# How long does an oxide mask last under arsenosilicate glass?

## Question

I have arsenosilicate glass on top of 100 nm of deposited silicon dioxide, with silicon below, in a furnace at 1100 °C. Arsenic from the glass enters the oxide and turns it into more glass, so the boundary between glass and clean oxide moves down towards the silicon.

My model has a fixed arsenic concentration $C_s$ at the plane where the deposited glass originally met the oxide. It also has a fixed concentration $C_f$ on the glass side of the moving front, and no arsenic ahead of the front. My numbers are all assumed: $C_s=$ 2 × 10²¹ cm⁻³, $C_f=$ 5 × 10²⁰ cm⁻³, and an arsenic diffusivity in the glass $D_g=$ 10⁻¹⁴ cm²/s.

How does the front move, and when is the mask used up? I would like two derivations that do not lean on each other, so that a slip in one would show up in the other.

## Answer

The front follows a square-root law,

$$s(t)=2L\sqrt{D_g t},\qquad \sqrt{\pi}\,L\,e^{L^2}\operatorname{erf}(L)=\frac{C_s-C_f}{C_f},$$

and a mask of thickness $d$ is consumed at

$$t_d=\frac{d^2}{4L^2D_g}.$$

For your model $L=$ 0.914 and $t_d=$ 2990 s, or 49.9 minutes. The first derivation below solves for the concentration profile. The second finds $L$ without ever knowing the profile.

### The problem in equations

Let $x$ point from the original glass/oxide plane, $x=0$, towards the silicon. Converted oxide fills $0<x<s(t)$, with $s(0)=0$. Concentrations count arsenic atoms per volume, and $C_s>C_f>0$. Conversion changes no volume, so the solid does not move and $x=0$ stays put.

In the converted layer, with constant $D_g$,

$$\frac{\partial C}{\partial t}=D_g\frac{\partial^2 C}{\partial x^2},\qquad C(0,t)=C_s,\qquad C(s(t),t)=C_f. \tag{1}$$

When the front advances by $ds$, a slice that held no arsenic comes to hold $C_f\,ds$ per unit area. The flux arriving from the glass must supply it:

$$C_f\frac{ds}{dt}=-D_g\left.\frac{\partial C}{\partial x}\right|_{x=s^-}. \tag{2}$$

The thickness $d$ appears in neither (1) nor (2). I can therefore treat the oxide as unlimited and stop the clock when $s=d$. I also write

$$r=\frac{C_s-C_f}{C_f},$$

which is 3 for your numbers.

### Derivation 1: solve for the profile

Try a concentration that depends on position and time through a single combination,

$$C(x,t)=f(\eta),\qquad \eta=\frac{x}{2\sqrt{D_g t}}.$$

The derivatives are

$$\frac{\partial C}{\partial t}=-\frac{\eta}{2t}f'(\eta),\qquad \frac{\partial^2 C}{\partial x^2}=\frac{1}{4D_gt}f''(\eta),$$

so the diffusion equation becomes

$$f''+2\eta f'=0 .$$

One integration gives $f'=-K e^{-\eta^2}$ with a constant $K$. A second one, with $f(0)=C_s$, gives

$$f(\eta)=C_s-B\operatorname{erf}(\eta),\qquad B=\frac{\sqrt{\pi}}{2}K .$$

Since $C_s>C_f$, $B$ must be positive, and $f$ falls steadily with $\eta$. It takes the value $C_f$ at one value of $\eta$; call it $L$. The front therefore sits at $\eta=L$ at all times, which is the square-root law:

$$s(t)=2L\sqrt{D_gt}.$$

The condition $f(L)=C_f$ fixes $B=(C_s-C_f)/\operatorname{erf}(L)$, so

$$C(x,t)=C_s-(C_s-C_f)\,\frac{\operatorname{erf}\!\big(x/2\sqrt{D_gt}\big)}{\operatorname{erf}(L)}. \tag{3}$$

The supply condition (2) now determines $L$. Its right side, from (3), is

$$-D_g\left.\frac{\partial C}{\partial x}\right|_{s^-}=\frac{C_s-C_f}{\sqrt{\pi}\operatorname{erf}(L)}\,e^{-L^2}\sqrt{\frac{D_g}{t}} .$$

Its left side is

$$C_f\frac{ds}{dt}=C_fL\sqrt{\frac{D_g}{t}} .$$

The factor $\sqrt{D_g/t}$ cancels, and what remains is

$$\sqrt{\pi}\,L\,e^{L^2}\operatorname{erf}(L)=r. \tag{4}$$

For $L>0$ the left side is a product of increasing positive functions. It rises from zero without bound, so each $r>0$ gives one positive $L$. Setting $s=d$ gives $t_d=d^2/(4L^2D_g)$.

### Derivation 2: scaling and a weighted balance

This route starts again from (1) and (2). It takes for granted that a solution exists, with a continuous, advancing front and $C_f\le C\le C_s$ in the converted layer. It then shows that there is one such solution, reads off the square-root law from scaling, and gets $L$ from an integral balance.

**Step 1: there is at most one solution.** Let $H$ be the arsenic concentration everywhere: $H=C$ behind the front and $H=0$ ahead of it. Let $u=C-C_f$ behind the front and $u=0$ ahead. Then $u=\max(H-C_f,0)$, which never decreases when $H$ increases.

Conservation of arsenic beyond any plane $x$ reads

$$\frac{d}{dt}\int_x^\infty H\,dx'=-D_g\frac{\partial u}{\partial x}(x,t).$$

Suppose there were two solutions, labelled 1 and 2. Define $v(x,t)=\int_0^t(u_1-u_2)\,d\tau$. Integrating the balance over time and then differentiating in $x$ gives

$$H_1-H_2=D_g\,v_{xx}.$$

Multiply by $u_1-u_2=v_t$ and integrate over $x$. Because $v_t$ vanishes at $x=0$ and ahead of both fronts, integration by parts leaves no end terms:

$$\int_0^\infty (H_1-H_2)(u_1-u_2)\,dx=-\frac{D_g}{2}\frac{d}{dt}\int_0^\infty v_x^2\,dx .$$

The left side is not negative, since $u$ never decreases with $H$. So $\int v_x^2\,dx$ cannot grow. It starts from zero because both fronts start at $x=0$, and it cannot be negative, so it stays zero. Hence $H_1=H_2$, and the two fronts coincide.

**Step 2: scaling gives the square root.** Take the solution $C(x,t)$, $s(t)$ and any $\lambda>0$, and form

$$\tilde C(x,t)=C(\lambda x,\lambda^2t),\qquad \tilde s(t)=\frac{s(\lambda^2t)}{\lambda}.$$

Both sides of the diffusion equation gain a factor $\lambda^2$, and both sides of (2) gain a factor $\lambda$. The boundary values stay $C_s$ and $C_f$, and $\tilde s(0)=0$. The new pair solves the same problem, so by Step 1 it is the same solution:

$$s(\lambda^2t)=\lambda\,s(t)\quad\text{for every }\lambda>0 .$$

Thus $s$ is proportional to $\sqrt t$. Name the constant by writing $s=2L\sqrt{D_gt}$, with $L$ still unknown.

**Step 3: weigh the arsenic.** Choose a weight with a free parameter $q>0$,

$$\varphi(x,t)=e^{-D_gq^2t}\sinh(qx),$$

which satisfies $\varphi_t=-D_g\varphi_{xx}$ and $\varphi(0,t)=0$. Since $u=0$ at the front, moving the upper limit contributes nothing, and

$$\frac{d}{dt}\int_0^{s}u\varphi\,dx=D_g\int_0^s\left(u_{xx}\varphi-u\varphi_{xx}\right)dx=D_g\big[u_x\varphi-u\varphi_x\big]_0^s .$$

At $x=s$, condition (2) gives $D_gu_x=-C_f\,ds/dt$. At $x=0$, $u=C_s-C_f$ and $\varphi_x=q\,e^{-D_gq^2t}$. Therefore

$$\frac{d}{dt}\int_0^su\varphi\,dx=-C_f\frac{ds}{dt}\sinh(qs)\,e^{-D_gq^2t}+D_g(C_s-C_f)\,q\,e^{-D_gq^2t}.$$

Integrate over all times. The weighted content is zero at the start because $s(0)=0$. It tends to zero at late times because $qs$ grows as $\sqrt t$ while the exponent falls as $-D_gq^2t$. With front position in place of time as the integration variable,

$$\int_0^\infty \sinh(qs)\,e^{-D_gq^2t(s)}\,ds=\frac{r}{q}. \tag{5}$$

**Step 4: evaluate.** Insert $t(s)=s^2/(4L^2D_g)$ and substitute $y=qs$. The parameter $q$ drops out:

$$\int_0^\infty\sinh(y)\,e^{-y^2/4L^2}\,dy=r .$$

Write $\sinh y=(e^y-e^{-y})/2$ and complete the squares,

$$\pm y-\frac{y^2}{4L^2}=L^2-\left(\frac{y\mp2L^2}{2L}\right)^2 .$$

With the bracket as the new variable $w$, the two parts combine into

$$L\,e^{L^2}\left[\int_{-L}^{\infty}e^{-w^2}dw-\int_{L}^{\infty}e^{-w^2}dw\right]=L\,e^{L^2}\int_{-L}^{L}e^{-w^2}dw=\sqrt{\pi}\,L\,e^{L^2}\operatorname{erf}(L).$$

This equals $r$, which is the condition for $L$ found in the first derivation. Setting $s=d$ again gives $t_d=d^2/(4L^2D_g)$.

### Your mask in numbers

Time grows with the square of the converted depth:

| Oxide converted (nm) | Time (s) |
|---:|---:|
| 25 | 187 |
| 50 | 749 |
| 75 | 1680 |
| 100 | 2990 |

Half the mask is gone after a quarter of the total time. These are the model's times, since they rest on the assumed $D_g$, $C_s$ and $C_f$.

**A bracket you can work out by hand.** Use the weight $\varphi=x$ in the balance of Step 3. It gives

$$\int_0^s u\,x\,dx+\frac{C_fs^2}{2}=D_g(C_s-C_f)\,t .$$

The integral is positive. Profile (3) is convex, so $u$ lies below the straight line between its end values, and the integral is less than $(C_s-C_f)s^2/6$. At $s=d$ this means

$$\frac{d^2}{2rD_g}<t_d<\frac{d^2}{2rD_g}\left(1+\frac r3\right).$$

For your numbers the limits are 1670 s and 3330 s, and $t_d$ lies between them.

The exact $t_d$ runs close to the upper limit when $C_s$ is small and drops away from it as $C_s$ grows. The curves show $t_d$ and its two limits against $C_s$, with $d=$ 100 nm, $C_f=$ 5 × 10²⁰ cm⁻³ and $D_g=$ 10⁻¹⁴ cm²/s held fixed. All three times fall as $C_s$ rises.

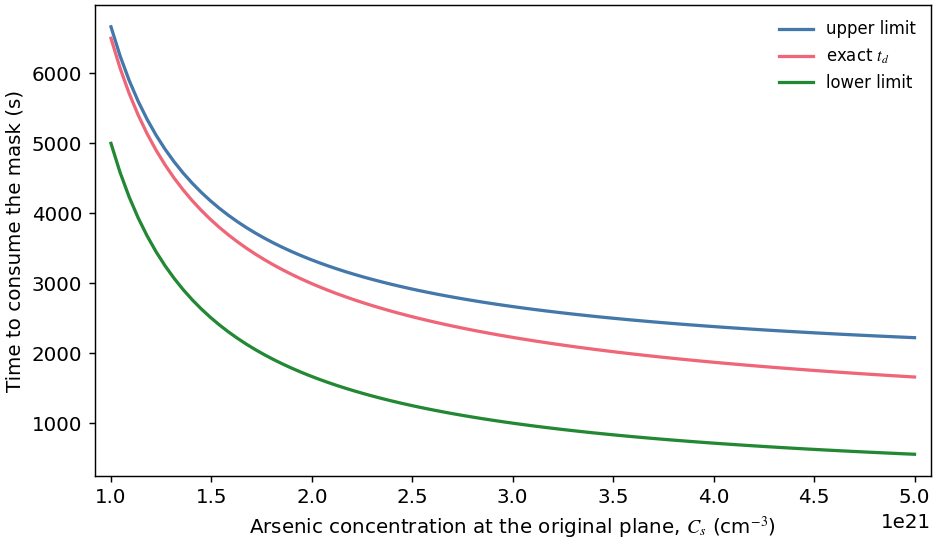

**How much arsenic the source must deliver.** Profile (3) gives the flux entering at $x=0$. Integrated up to $t_d$, it is

$$Q=\frac{2(C_s-C_f)}{\sqrt{\pi}\operatorname{erf}(L)}\sqrt{D_gt_d}=C_f\,d\,e^{L^2},$$

where the last form uses (4). Here $Q=$ 1.15 × 10¹⁶ cm⁻², the arsenic content of 57.6 nm of glass at concentration $C_s$. A source layer that receives no arsenic from elsewhere has to contain at least this much.

### What each route assumes

Both routes share these premises:

- The layers are flat, and $D_g$ does not depend on concentration or time.
- The plane $x=0$ is held at $C_s$ from the start until $t_d$.
- The front is sharp, with $C_f$ behind it at any speed and no arsenic ahead.
- Conversion changes no volume, and no oxide is converted at $t=0$.

**Derivation 1** adds a trial form, $C=f(\eta)$. It then constructs a solution explicitly, so existence is proved. By itself it does not exclude solutions of another form.

**Derivation 2** assumes no form for the profile. It takes existence for granted and proves uniqueness. Its scaling step needs constant $C_s$ and $C_f$ and a start at $s=0$, because any other fixed length or time in the data would spoil the rescaling.

Each route supplies what the other leaves open: the first provides the solution, and the second shows that there is no other in the stated class.

**If the plane $x=0$ is not held at $C_s$,** the condition for $L$ changes. Suppose that the deposited glass is very thick, starts uniformly at $C_s$, has the same $D_g$, and is not replenished. The plane $x=0$ is then an ordinary point inside the glass, and $C\to C_s$ far above it. The profile becomes

$$C=C_s-(C_s-C_f)\frac{1+\operatorname{erf}(\eta)}{1+\operatorname{erf}(L)},$$

and condition (2) gives

$$\sqrt{\pi}\,L\,e^{L^2}\big[1+\operatorname{erf}(L)\big]=r .$$

At equal $L$ this left side is larger than that of (4), so the root is smaller and the mask lasts longer. With the same assumed numbers, $L=$ 0.662 and the time is 5710 s instead of 2990 s.

**If the furnace ramps** while $C_s$ and $C_f$ stay fixed, let $D_g$ vary with time and use $\theta=\int_0^tD_g\,dt'$ as the clock. Dividing (1) and (2) by $D_g(t)$ turns them into the same problem with unit diffusivity, so the mask is consumed when $4L^2\theta=d^2$, with $L$ still given by (4).